# Diffusive barrier crossing: two derivations of the Ruiz-Montero–Frenkel–Brey rate

## Model and statement

I take a reaction coordinate $q$ on $[q_0,q_1]$ with reflecting ends, a smooth free energy $F(q)$ and a smooth diffusion coefficient $D(q)>0$. With $\beta=1/k_BT$ and primes for $d/dq$, the motion is the overdamped Markov process

$$dq=(D'-\beta DF')\,dt+\sqrt{2D}\,dW$$

in the Itô convention, $W$ being a Wiener process. The mean of a function $g$ at time $t$, given the starting point, is $e^{Lt}g$, with

$$Lg=e^{\beta F}\left(De^{-\beta F}g'\right)' .$$

Angle brackets denote averages in equilibrium, where the density is $\rho=e^{-\beta F}/Z$. For $g'=0$ at the ends, integration by parts gives

$$\langle u\,Lg\rangle=-\langle Du'g'\rangle , \tag{1}$$

so $L$ is symmetric, which expresses detailed balance.

I divide the interval into the reactant $A=[q_0,a]$, the barrier $M=(a,b)$ and the product $B=[b,q_1]$. For each region $X$, with indicator function $h_X$, I define

$$Z_X=\int_Xe^{-\beta F}dq,\qquad R_X=\int_X\frac{e^{\beta F}}{D}\,dq,\qquad p_X=\langle h_X\rangle=\frac{Z_X}{Z},$$

and I write $R=R_M$ and $\nu=1/(ZR)$. I assume that the barrier is thinly populated:

$$\varepsilon=\frac{Z_M}{\min(Z_A,Z_B)}\ll1 .$$

In place of the step function $h_B$ I admit any continuous, piecewise smooth $\chi(q)$ that is 0 in $A$, 1 in $B$ and between these values in $M$. I write $\chi(t)$ for $\chi(q(t))$ and put $S(t)=\langle[\chi(t)-\chi(0)]^2\rangle$. A differentiable stationary signal obeys

$$K(t)\equiv\int_0^t\langle\dot\chi(0)\dot\chi(s)\rangle\,ds=\frac12\frac{dS}{dt}.$$

For Brownian paths I take the right side as the definition, which counts half of the white-noise peak at $s=0$. Since $S=2\langle\chi^2\rangle-2\langle\chi\,e^{Lt}\chi\rangle$, equation (1) gives

$$K(t)=-\frac{d}{dt}\langle\chi\,e^{Lt}\chi\rangle,\qquad K(0^+)=\langle D\chi'^2\rangle . \tag{2}$$

For a linear ramp of width $w$, $K(0^+)$ diverges as $1/w$ when the ramp shrinks to a step.

I want to prove two statements. The first is that, for every admitted $\chi$ and for $t$ in a window to be found,

$$k_{AB}=\frac{1}{\langle h_A\rangle}\int_0^t\langle\dot\chi(0)\dot\chi(s)\rangle\,ds . \tag{3}$$

The second concerns the choice $\chi=\varphi$, where

$$\varphi'(q)=\frac{e^{\beta F(q)}}{R\,D(q)}\qquad(a<q<b). \tag{4}$$

For this choice $K$ has no transient at leading order, so (3) can be evaluated at $t=0^+$, with the result

$$k_{AB}=\frac{1}{Z_AR},\qquad\text{or, for constant }D,\qquad k_{AB}=\frac{D}{\int_Ae^{-\beta F}dq\,\int_a^be^{\beta F}dq}. \tag{5}$$

Both derivations use one consequence of (4): $\rho D\varphi'=\nu$ throughout $M$, and hence

$$\langle D\varphi'^2\rangle=\nu\int_a^b\varphi'\,dq=\nu . \tag{6}$$

I call $\varphi$ the steady-state choice because the density $\rho(1-\varphi)$, which is in equilibrium at $a$ and vanishes at $b$, carries the constant current $-\rho D(1-\varphi)'=\nu$ across the barrier.

## First derivation: relaxation modes and a variational principle

### Expansion in eigenfunctions

With reflecting ends, $-L\psi_j=\lambda_j\psi_j$ is a regular Sturm–Liouville problem. Its eigenvalues are $0=\lambda_0<\lambda_1<\lambda_2<\dots$, with $\psi_0=1$ and $\langle\psi_i\psi_j\rangle=\delta_{ij}$. Putting $c_j=\langle\chi\psi_j\rangle$ in (2), I get

$$K(t)=\lambda_1c_1^2e^{-\lambda_1t}+K_{\rm tr}(t),\qquad K_{\rm tr}(t)=\sum_{j\ge2}\lambda_jc_j^2e^{-\lambda_jt}. \tag{7}$$

No term is negative, so the transient obeys $0\le K_{\rm tr}(t)\le K(0^+)e^{-\lambda_2t}$.

I assume $\lambda_1\ll\lambda_2$. Once the higher modes have decayed, the populations $P_A$ and $P_B$ relax as $e^{-\lambda_1t}$. On this route I define the rate constants by matching that decay to the rate law $\dot P_B=k_{AB}P_A-k_{BA}P_B$. The matching requires $k_{AB}+k_{BA}=\lambda_1$ and $k_{AB}p_A=k_{BA}p_B$. With $p_A+p_B=1-O(\varepsilon)$, the leading order is

$$k_{AB}=\lambda_1p_B . \tag{8}$$

### Shape of the slow mode

Integrating the eigenvalue equation from the left end gives

$$De^{-\beta F}\psi_1'(q)=-\lambda_1\int_{q_0}^qe^{-\beta F}\psi_1\,dx . \tag{9}$$

By Sturm's oscillation theorem $\psi_1$ has one node, and I choose it negative to the left of the node. The integral in (9) then falls from zero until the node is reached, and it returns to zero at $q_1$ because $\langle\psi_1\rangle=0$. It is nowhere positive, so $\psi_1$ increases monotonically.

Equation (9) also bounds the change of $\psi_1$ across $A$ by $\lambda_1Z_AR_A\max_A|\psi_1|$. Integration from the right end gives the corresponding bound in $B$. I assume

$$\delta=\lambda_1\max(Z_AR_A,\;Z_BR_B)\ll1 .$$

Then $\psi_1$ has constant values $\psi_A$ and $\psi_B$ in the two basins, to relative order $\delta$, and lies between them on the barrier. At leading order, orthogonality and normalisation read $p_A\psi_A+p_B\psi_B=0$ and $p_A\psi_A^2+p_B\psi_B^2=1$. Their solution is

$$\psi_A=-\sqrt{p_B/p_A},\qquad\psi_B=\sqrt{p_A/p_B}. \tag{10}$$

### The plateau does not depend on the choice of function

In $c_1=\langle\chi\psi_1\rangle$, region $A$ contributes nothing and region $B$ contributes $p_B\psi_B=\sqrt{p_Ap_B}$. The barrier contributes at most $p_M\max|\psi_1|$, which by (10) is a fraction $\varepsilon$ of the term from $B$. For every admitted $\chi$, therefore,

$$\lambda_1c_1^2=\lambda_1p_Ap_B=k_{AB}\,p_A , \tag{11}$$

with a relative error of order $\varepsilon+\delta$. Inserting (11) in (7) proves (3) in the window

$$K(0^+)e^{-\lambda_2t}\ll k_{AB}\,p_A,\qquad\lambda_1t\ll1 . \tag{12}$$

### Removing the transient

The slow amplitude (11) is common to all $\chi$, so I make the transient smallest by minimising $K(0^+)=\langle D\chi'^2\rangle$. The Euler–Lagrange equation is $(\rho D\chi')'=0$. With $\chi(a)=0$ and $\chi(b)=1$ its solution is (4). To confirm the minimum I expand about $\varphi$. The cross term is $2\nu\int_a^b(\chi'-\varphi')\,dq=0$, which leaves

$$K(0^+)=\nu+\langle D(\chi'-\varphi')^2\rangle . \tag{13}$$

It remains to find how much of the minimum value $\nu$ belongs to the slow mode. For $\chi=\varphi$, equations (1) and (10) give

$$\lambda_1c_1=\langle D\varphi'\psi_1'\rangle=\nu\,[\psi_1(b)-\psi_1(a)]=\frac{\nu}{\sqrt{p_Ap_B}} .$$

Multiplying by $c_1=\sqrt{p_Ap_B}$, I find $\lambda_1c_1^2=\nu$ at leading order. The slow mode thus takes up the whole initial value (6). The remainder $K_{\rm tr}(0^+)$ is of order $(\varepsilon+\delta)\nu$, and by (7) it decreases from there. Comparison with (11) gives

$$k_{AB}=\frac{\nu}{p_A}=\frac{1}{Z_AR},$$

which is (5). For any other $\chi$, the last term of (13) is the initial height of the transient at this order.

## Second derivation: counting crossings along a trajectory

### Passage times

I attach to a long equilibrium trajectory a label $\sigma(t)$, equal to 0 if the basin last visited was $A$ and to 1 if it was $B$. Paths are continuous, so the label switches to 1 at the point $b$ and back to 0 at the point $a$. By the strong Markov property the intervals between switches are independent. They alternate between first passages from $a$ to $b$, with mean $\tau_{AB}$, and first passages from $b$ to $a$, with mean $\tau_{BA}$. On this route I define $k_{AB}=1/\tau_{AB}$, the number of forward switches per unit time spent with label 0.

The mean time $\tau(q)$ to reach $b$ from the left obeys the backward equation $L\tau=-1$, with $\tau'(q_0)=0$ and $\tau(b)=0$. One integration gives $De^{-\beta F}\tau'=-\int_{q_0}^qe^{-\beta F}dx$. A second integration, and the mirror calculation for the return, give

$$\tau_{AB}=\int_a^bdy\,\frac{e^{\beta F(y)}}{D(y)}\int_{q_0}^ye^{-\beta F(x)}dx,\qquad\tau_{BA}=\int_a^bdy\,\frac{e^{\beta F(y)}}{D(y)}\int_y^{q_1}e^{-\beta F(x)}dx . \tag{14}$$

The inner integral in $\tau_{AB}$ lies between $Z_A$ and $Z_A+Z_M$. Hence

$$Z_AR\le\tau_{AB}\le(1+\varepsilon)\,Z_AR , \tag{15}$$

which proves the closed form (5) with a bound on its error.

The two inner integrals in (14) add up to $Z$, so a round trip takes the mean time $\tau_{AB}+\tau_{BA}=ZR$. By the renewal theorem, switches in each direction occur with frequency $1/(ZR)=\nu$.

### From the count to the mean square displacement

Let $N$ be the number of switches in a time $t$, so that $\langle N\rangle=2\nu t$. The squared change $(\Delta\sigma)^2$ of the label is 1 for odd $N$ and 0 for even $N$. It equals $N$ for $N\le1$, and for larger $N$ it falls short of $N$ by at most $2(N-1)$.

Each of the first $N-1$ switches is followed by another within a time $t$. Let $\eta(t)$ be the probability that a passage from $a$ to $b$ takes less than $t$, plus the same probability for the reverse passage. The mean number of switches in the interval that have so early a successor is $\nu t\,\eta(t)$. It follows that

$$2\nu t\,[1-\eta(t)]\le\langle(\Delta\sigma)^2\rangle\le2\nu t . \tag{16}$$

Next I compare $\chi$ with $\sigma$. Their difference vanishes in both basins and is at most 1 in magnitude on the barrier, so $\langle(\chi-\sigma)^2\rangle\le p_M$. The triangle inequality for root mean squares, applied at both ends of the time interval, gives

$$\left|\sqrt{S(t)}-\sqrt{\langle(\Delta\sigma)^2\rangle}\right|\le2\sqrt{p_M}. \tag{17}$$

I now assume that there is a window of times with

$$t\gg\frac{p_M}{\nu}=Z_MR,\qquad\eta(2t)\ll1 . \tag{18}$$

In this window (16) and (17) give $S(t)=2\nu t$ and $S(2t)=4\nu t$, with relative errors of order $\eta(2t)+\sqrt{p_M/\nu t}$. The shape of $\chi$ has dropped out.

### From the displacement to its slope

To differentiate this estimate I need $K$ to be monotonic. Put $u=e^{Lt/2}\chi$. The symmetry of $L$ gives $\langle\chi\,e^{Lt}\chi\rangle=\langle u^2\rangle$, and two time derivatives give

$$\frac{dK}{dt}=-\langle(Lu)^2\rangle\le0\qquad(t>0).$$

The value $K(t)$ therefore lies between the averages of $K$ over the following and the preceding interval of length $t$:

$$\frac{S(2t)-S(t)}{2t}\le K(t)\le\frac{S(t)}{2t}.$$

Both bounds equal $\nu$ at leading order in the window (18). Thus $K(t)/p_A=1/(Z_AR)$, and by (15) this is $k_{AB}$. Equation (3) is proved a second time.

### The function without drift

Itô's formula gives $d\chi=L\chi\,dt+\sqrt{2D}\,\chi'\,dW$ wherever $\chi$ is smooth. I choose $\chi$ to have no drift inside the barrier, $L\chi=0$. Then $De^{-\beta F}\chi'$ is constant, and the boundary values lead to (4). By the optional stopping theorem, $\varphi(q)$ is the probability of reaching $B$ before $A$ from the point $q$.

By (2) and (6), $K$ now starts at $\nu$, which is the counted frequency of crossings. It cannot increase, and in the window (18) it still equals $\nu$ at leading order. It is therefore constant at that order from $t=0^+$ up to the window, and the transient is absent.

## What each route assumes

**Both routes.** The coordinate is by itself a Markov diffusion, with time-independent $F$ and $D$ and with detailed balance. The function $\chi$ varies within a region of small equilibrium weight, $\varepsilon\ll1$. Neither route assumes a parabolic barrier. A constant $D$ is needed for the second form in (5) and for reducing (4) to $\varphi'\propto e^{\beta F}$.

**The first route.** Here $k_{AB}$ is a coefficient in a relaxation law. I assumed a spectral gap, $\lambda_1\ll\lambda_2$, wide enough for the window (12) to exist. I also assumed $\delta\ll1$, which makes the slow mode flat in each basin. In return I obtained the form of the transient: a sum of decaying exponentials with non-negative weights, none slower than $e^{-\lambda_2t}$.

**The second route.** Here $k_{AB}$ is an inverse mean passage time. I used continuous paths and the strong Markov property, and assumed neither a spectral gap nor exponential waiting times. The closed form needs $\varepsilon\ll1$ and no further premise, and comes with the two-sided bound (15). The correlation formula (3) needs the window (18) in addition: a crossing must be unlikely to be undone within a time that is long compared with $Z_MR$.

When both sets of premises hold, the two definitions agree at leading order, $\lambda_1p_B=1/\tau_{AB}$.

## Homogeneous nucleation in a model of molten NaCl

I treat a crystallite as a sphere of $n$ ion pairs, with $n$ continuous, and take $q=n$. The model is

$$F(n)=\theta n^{2/3}-n\,\Delta\mu,\qquad\theta=\gamma\,(36\pi v^2)^{1/3},\qquad D(n)=f_0\,n^{2/3}.$$

Here $\gamma$ is the interfacial free energy, $\Delta\mu$ the driving force per ion pair, $v$ the volume per pair and $f_0$ an attachment frequency. The rock-salt cell holds four pairs, so $v=\ell^3/4$. For $\ell$ I use the compiled lattice constant of 5.64 Å (Wikipedia, 300 K), and I assume that it applies unchanged at the working temperature of 800 K.

I assume $\gamma=$ 0.08 J/m², $\Delta\mu=$ 0.05 eV and $f_0=$ 10¹¹ s⁻¹. The results below belong to this model. The maximum of $F$ lies at $n^*=(2\theta/3\Delta\mu)^3=$ 67.1, and its height is $\beta F^*=\beta\Delta\mu\,n^*/2=$ 24.3.

The assumed boundaries are $q_0=1$, $a=$ 12, $b=$ 150 and $q_1=$ 220. The wall at $q_1$ makes the equilibrium normalisable. Its position enters neither (5) nor $\tau_{AB}$, since these contain no values of $F$ or $D$ beyond $b$.

**The rate.** Quadrature gives $\varepsilon=$ 1.3 × 10⁻⁴ and, from (5), $k_{AB}=$ 78.1 s⁻¹ per cluster. The double integral (14) exceeds $Z_AR$ by the fraction 7.8 × 10⁻⁵, within the bound (15). In the coordinate $q=n^{2/3}$ the diffusion coefficient is the constant $D(n)(dq/dn)^2=4f_0/9$ and the Boltzmann weight is $\tfrac32q^{1/2}e^{-\beta F}$. The constant-$D$ form of (5) then gives the same rate.

If I assume independent clusters with a number density $e^{-\beta F}dn/v$ in $A$, there are $Z_A/v$ of them per unit volume. The nucleation rate is then $J=k_{AB}Z_A/v=1/(vR)=$ 2.34 × 10²⁸ m⁻³ s⁻¹. Expanding $F$ to second order about $n^*$, where $F''=-\Delta\mu/3n^*$, and holding $D$ at $D(n^*)$ turns $R$ into a Gaussian integral. This gives the Zeldovich form

$$J_Z=\frac{D(n^*)}{v}\sqrt{\frac{\beta\Delta\mu}{6\pi n^*}}\;e^{-\beta F^*},$$

with $J_Z/J=$ 1.006.

**The spectrum.** I diagonalise a finite-volume form of $L$ on 80 cells of equal width in $n^{1/3}$. It gives $\lambda_1=$ 79.8 s⁻¹, against $k_{AB}+k_{BA}=(1/Z_A+1/Z_B)/R=$ 79.3 s⁻¹, and $\delta=$ 0.0013. The next mode has $1/\lambda_2=$ 0.169 ns. This agrees to within a tenth with the time for diffusion over the barrier top, $1/[\beta D(n^*)|F''(n^*)|]=$ 0.168 ns.

The window (12) thus lies between the scales $1/\lambda_2$ and $1/\lambda_1=$ 12.5 ms. The lower scale of the window (18) is $Z_MR=$ 1640 ns, so in this model the first route establishes the plateau from an earlier time than the second.

**The choice of function.** I compare three functions, taking $K(0^+)$ from (2) by quadrature and the slow amplitude from the lowest nonzero mode on the grid.

| $\chi(n)$ | $K(0^+)/\nu$ | $\lambda_1c_1^2/\nu$ |
|---|---|---|
| linear ramp from $a$ to $b$ | 123 | 1.000 |
| linear ramp of width 4 centred on $n^*$ | 10.5 | 1.000 |
| steady-state choice $\varphi$ | 1.000 | 1.000 |

The three slow amplitudes equal $\nu$ to within one percent, as (11) requires. For both ramps most of the initial value is transient and has to decay before (3) gives the rate. For $\varphi$ the initial value is already the plateau, and $K(0^+)/\langle h_A\rangle$ is the rate (5).

Can a linear ramp of well-chosen width do as well as $\varphi$? I plot $K(0^+)/\nu$ against the width $w$ of a ramp centred on $n^*=$ 67.1, with the barrier held at $\beta F^*=$ 24.3: narrow ramps follow $K(0^+)=\rho(n^*)D(n^*)/w$, and for wide ones the value rises again because they reach the more populated flanks of the barrier. The minimum in between still lies above the value $\nu$ given by $\varphi$, as (13) requires, so a transient remains at every width.

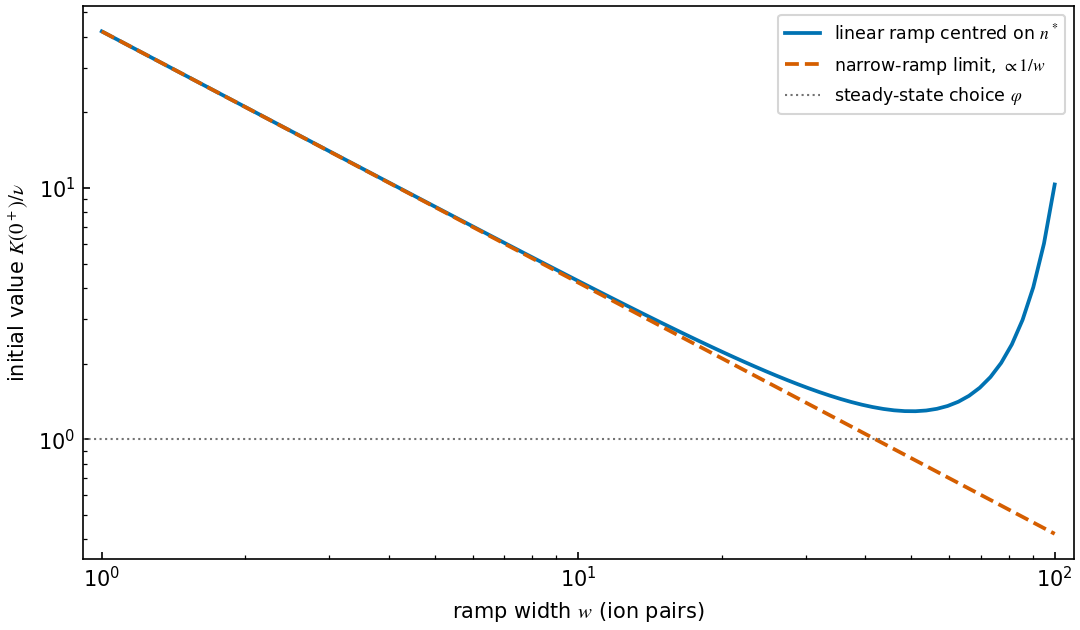

